\section*{Question}

A model gate stack has a flat, uniform SiO$_2$ film buried between a metal cap and a Si substrate. Cr K$\alpha$ photons of 5.4 keV excite the same Si core level in the oxide and in the substrate, and the two lines are resolved. At 30$^\circ$ from the surface normal the oxide line has 0.9 times the intensity of the substrate line. How does this ratio give the oxide thickness, and do I need to know the thickness of the cap?

\section*{Answer}

If both lines have the same attenuation length $L$ in the oxide, and the same attenuation length in the cap, the cap cancels and
\begin{equation}
d=L\cos\theta\,\ln\!\left(1+\frac{R}{R_0}\right).
\label{eq:main}
\end{equation}
Here $R=I_f/I_s$ is the film-to-substrate intensity ratio, $R_0$ is the ratio of the signals from the two bulk materials, and $\theta$ is the emission angle from the normal, with $0\le\theta<\pi/2$. The problems below build this up and then put in your numbers.

The premises are:
\begin{itemize}
\item The layers are flat and uniform, with sharp interfaces.
\item Electrons leave along straight, unrefracted paths. The part that stays in the line after a path $s$ is $e^{-s/L}$.
\item The photon intensity is constant over the depth that contributes to the signals.
\item The bulk references fill the half-space below a flat surface. They are measured at the same angle, photon flux, analysed area and analyser settings as the stack.
\end{itemize}

\subsection*{Problem 1: the film alone}

A film of thickness $d$ has a free surface. What fraction of the bulk film signal does it give?

\textbf{Solution.} Let $A_f$ be the film signal per unit depth before attenuation. It contains the atom density, the photon flux, the cross section, the analysed area and the analyser transmission. An electron from depth $z$ travels a path $z/\cos\theta$ to the surface, so
\begin{equation}
I_f=A_f\int_0^d e^{-z/(L\cos\theta)}\,dz
=A_fL\cos\theta\left(1-e^{-d/(L\cos\theta)}\right).
\end{equation}
Letting $d\to\infty$ gives the bulk signal $I_f^\infty=A_fL\cos\theta$. Hence
\begin{equation}
\frac{I_f}{I_f^\infty}=1-e^{-d/(L\cos\theta)}.
\label{eq:film}
\end{equation}

\subsection*{Problem 2: the substrate under the film}

The substrate line has attenuation length $L$ in the film and $L_b$ in the substrate itself. What fraction of the bulk substrate signal remains under the film?

\textbf{Solution.} An electron from depth $z>d$ crosses $z-d$ of substrate and then the whole film. With $A_s$ as the substrate signal per unit depth before attenuation,
\begin{equation}
I_s=A_s\int_d^\infty e^{-(z-d)/(L_b\cos\theta)}\,e^{-d/(L\cos\theta)}\,dz
=A_sL_b\cos\theta\;e^{-d/(L\cos\theta)}.
\end{equation}
The bare substrate gives $I_s^\infty=A_sL_b\cos\theta$, so
\begin{equation}
\frac{I_s}{I_s^\infty}=e^{-d/(L\cos\theta)}.
\label{eq:sub}
\end{equation}
The bulk ratio is
\begin{equation}
R_0=\frac{I_f^\infty}{I_s^\infty}=\frac{A_fL}{A_sL_b}.
\label{eq:r0}
\end{equation}
The length $L_b$ enters through $R_0$ and need not equal $L$. The common length concerns the two lines inside the film.

\subsection*{Problem 3: from the ratio to the thickness}

Combine the two fractions and solve for $d$.

\textbf{Solution.} Dividing \eqref{eq:film} by \eqref{eq:sub} gives
\begin{equation}
\frac{R}{R_0}=\frac{1-e^{-d/(L\cos\theta)}}{e^{-d/(L\cos\theta)}}
=e^{d/(L\cos\theta)}-1.
\end{equation}
The right-hand side rises steadily from zero with $d$, so each positive $R$ belongs to one thickness. Adding 1 and taking the logarithm gives \eqref{eq:main}. In the limit $R/R_0\to0$ the logarithm becomes $R/R_0$, and $d$ becomes proportional to the ratio: $d\to L\cos\theta\,R/R_0$.

\subsection*{Problem 4: burying the film}

Put a uniform cap of thickness $t$ on the film. The cap emits neither line, and both lines have attenuation length $\Lambda$ in it. How does $R$ change?

\textbf{Solution.} Each electron from the film or the substrate crosses an extra path $t/\cos\theta$. The cap may also weaken the photons that reach the layers below by a factor $g$. Then
\begin{equation}
I_f=g\,e^{-t/(\Lambda\cos\theta)}I_f^\infty\left(1-e^{-d/(L\cos\theta)}\right),
\qquad
I_s=g\,e^{-t/(\Lambda\cos\theta)}I_s^\infty\,e^{-d/(L\cos\theta)}.
\end{equation}
The common factor cancels in $I_f/I_s$. The ratio $R$ is unchanged, and \eqref{eq:main} holds for the buried film with $R_0$ from uncapped references. The cap lowers both intensities, but its thickness is not needed for $d$.

\subsection*{Problem 5: two slightly different attenuation lengths}

The two lines differ in kinetic energy. Let the substrate line have lengths $L$ in the film and $\Lambda$ in the cap, and let the film line have $(1-\varepsilon)L$ and $(1-\varepsilon)\Lambda$. With $R$ and the reference ratio $R_0$ held at their measured values, by how much does the thickness differ from \eqref{eq:main} to first order in $\varepsilon$?

\textbf{Solution.} Write $x=d/(L\cos\theta)$ and $u=t/(\Lambda\cos\theta)$. The film fraction is now $e^{-u/(1-\varepsilon)}(1-e^{-x/(1-\varepsilon)})$ and the substrate fraction is $e^{-u-x}$, so
\begin{equation}
\ln\frac{R}{R_0}=-u\left(\frac{1}{1-\varepsilon}-1\right)+x
+\ln\!\left(1-e^{-x/(1-\varepsilon)}\right).
\label{eq:unequal}
\end{equation}
Differentiate with respect to $\varepsilon$ at $\varepsilon=0$, keeping the left-hand side fixed:
\begin{equation}
0=-u+\frac{x\,e^{-x}}{1-e^{-x}}+\frac{1}{1-e^{-x}}\,\frac{dx}{d\varepsilon}.
\end{equation}
Solving for $dx/d\varepsilon$ and multiplying by $\varepsilon L\cos\theta$ gives
\begin{equation}
\delta d=\varepsilon\left[\frac{L}{\Lambda}\,t\left(1-e^{-x}\right)-d\,e^{-x}\right].
\label{eq:shift}
\end{equation}
The two terms have opposite signs. Stronger attenuation of the film line in the cap makes \eqref{eq:main} underestimate $d$. Stronger attenuation of that line in the film makes it overestimate $d$.

\subsection*{Problem 6: a second angle and the uncertainty}

(a) Predict the ratio $R_2$ at angle $\theta_2$ from a ratio $R_1$ at $\theta_1$, if $A_f/A_s$ is the same at both angles. (b) Find the standard uncertainty of $d$ from independent relative uncertainties $r_L$, $r_R$ and $r_0$ of $L$, $R$ and $R_0$, to first order and with $\theta$ known.

\textbf{Solution.} (a) By \eqref{eq:r0}, $R_0$ is the same at both angles. Equating the two expressions for $d$ cancels $L$:
\begin{equation}
R_2=R_0\left[\left(1+\frac{R_1}{R_0}\right)^{\cos\theta_1/\cos\theta_2}-1\right].
\label{eq:angle}
\end{equation}
A second reading therefore tests the model together with $R_0$, but it cannot supply $L$.

(b) From \eqref{eq:main},
\begin{equation}
L\frac{\partial d}{\partial L}=d,\qquad
R\frac{\partial d}{\partial R}=-R_0\frac{\partial d}{\partial R_0}
=L\cos\theta\,\frac{R}{R_0+R}.
\end{equation}
Adding the independent contributions in quadrature gives
\begin{equation}
\sigma_d^2=d^2r_L^2+\left(L\cos\theta\,\frac{R}{R_0+R}\right)^2\left(r_R^2+r_0^2\right).
\label{eq:sigma}
\end{equation}

\subsection*{Problem 7: your buried oxide}

Find the oxide thickness for $R=0.9$ at $\theta=30^\circ$. Take an assumed attenuation length $L=8$ nm in the oxide and an assumed bulk ratio $R_0=0.55$. Then check the common attenuation length, predict the ratio at 60$^\circ$ and give the uncertainty.

\textbf{Solution.} \emph{Thickness.} Equation \eqref{eq:main} gives
\begin{equation}
d=(8\ \mathrm{nm})\cos 30^\circ\,
\ln\!\left(1+\frac{0.9}{0.55}\right)=6.72\ \mathrm{nm}.
\end{equation}

\emph{Common attenuation length.} Assume a substrate core level with binding energy 1.8 keV, and an oxide level bound more strongly by an assumed 4 eV. Counted from the Fermi level, the kinetic energies are the photon energy minus the binding energies: 3600 eV for the substrate line and 3596 eV for the oxide line. Let the attenuation lengths in oxide and cap vary as the kinetic energy to the assumed power 0.75. Then
\begin{equation}
\varepsilon=1-\left(\frac{E_f}{E_s}\right)^{0.75},
\end{equation}
which is 0.0833\%. For an assumed cap of $t=5$ nm with an assumed $\Lambda=6$ nm, solving \eqref{eq:unequal} numerically raises the thickness by 0.013 \AA, less than one thousandth of $d$. The first-order formula \eqref{eq:shift} gives 0.013 \AA. In this model the difference between the two lines does not matter at the three figures quoted for $d$.

With the common length $\Lambda$, attenuation of the electrons in the cap leaves a fraction $e^{-t/(\Lambda\cos\theta)}=0.382$ of each signal. The ratio keeps its value, while the number of counts falls.

\emph{Second angle.} Equation \eqref{eq:angle} predicts $R=2.40$ at 60$^\circ$. 

The intensity ratio $R$ runs along the horizontal axis, and the curves give the thickness from \eqref{eq:main} at the two angles, with $L=8$ nm and $R_0=0.55$ held fixed. The horizontal line at $d=6.72$ nm meets the curve for 30$^\circ$ at $R=0.9$ and the curve for 60$^\circ$ at $R=2.40$, so the same film gives a larger ratio at the more grazing angle.

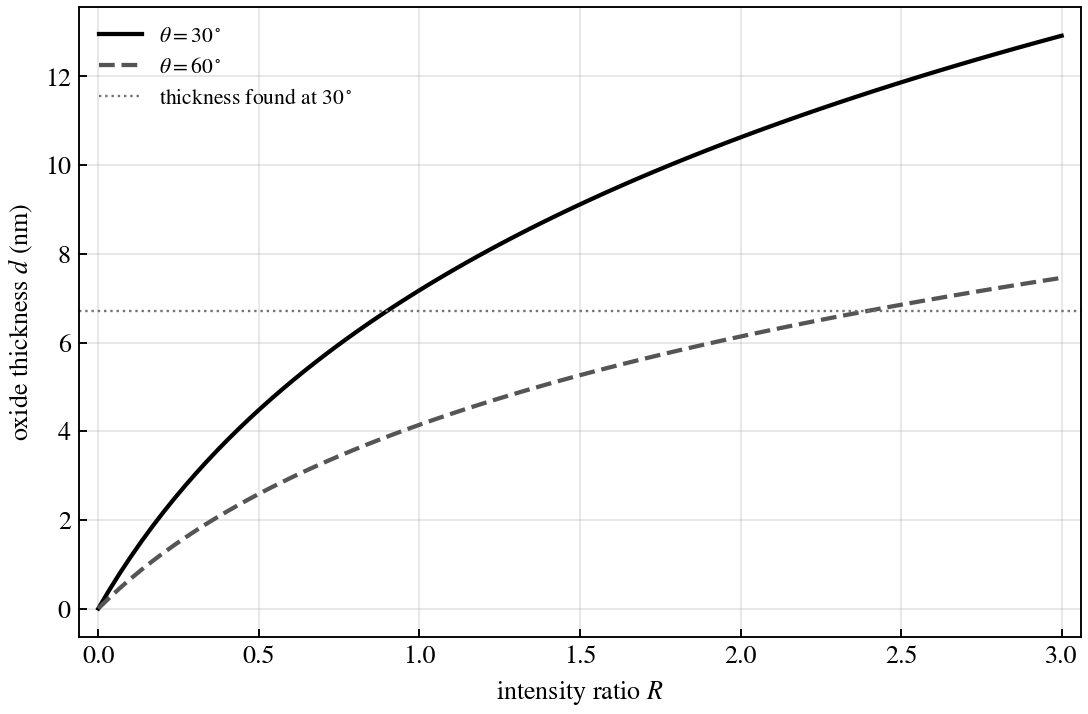

\emph{Uncertainty.} Assume relative standard uncertainties of 10\% for $L$, 2\% for $R$ and 5\% for $R_0$. The first term of \eqref{eq:sigma} contributes 0.672 nm and the second 0.232 nm. Together they give
\begin{equation}
d=(6.7\pm 0.7)\ \mathrm{nm}.
\end{equation}
The attenuation length makes the larger contribution. The thickness belongs to the model stack with the assumed $L$ and $R_0$; by \eqref{eq:main}, another value of $L$ rescales it in proportion.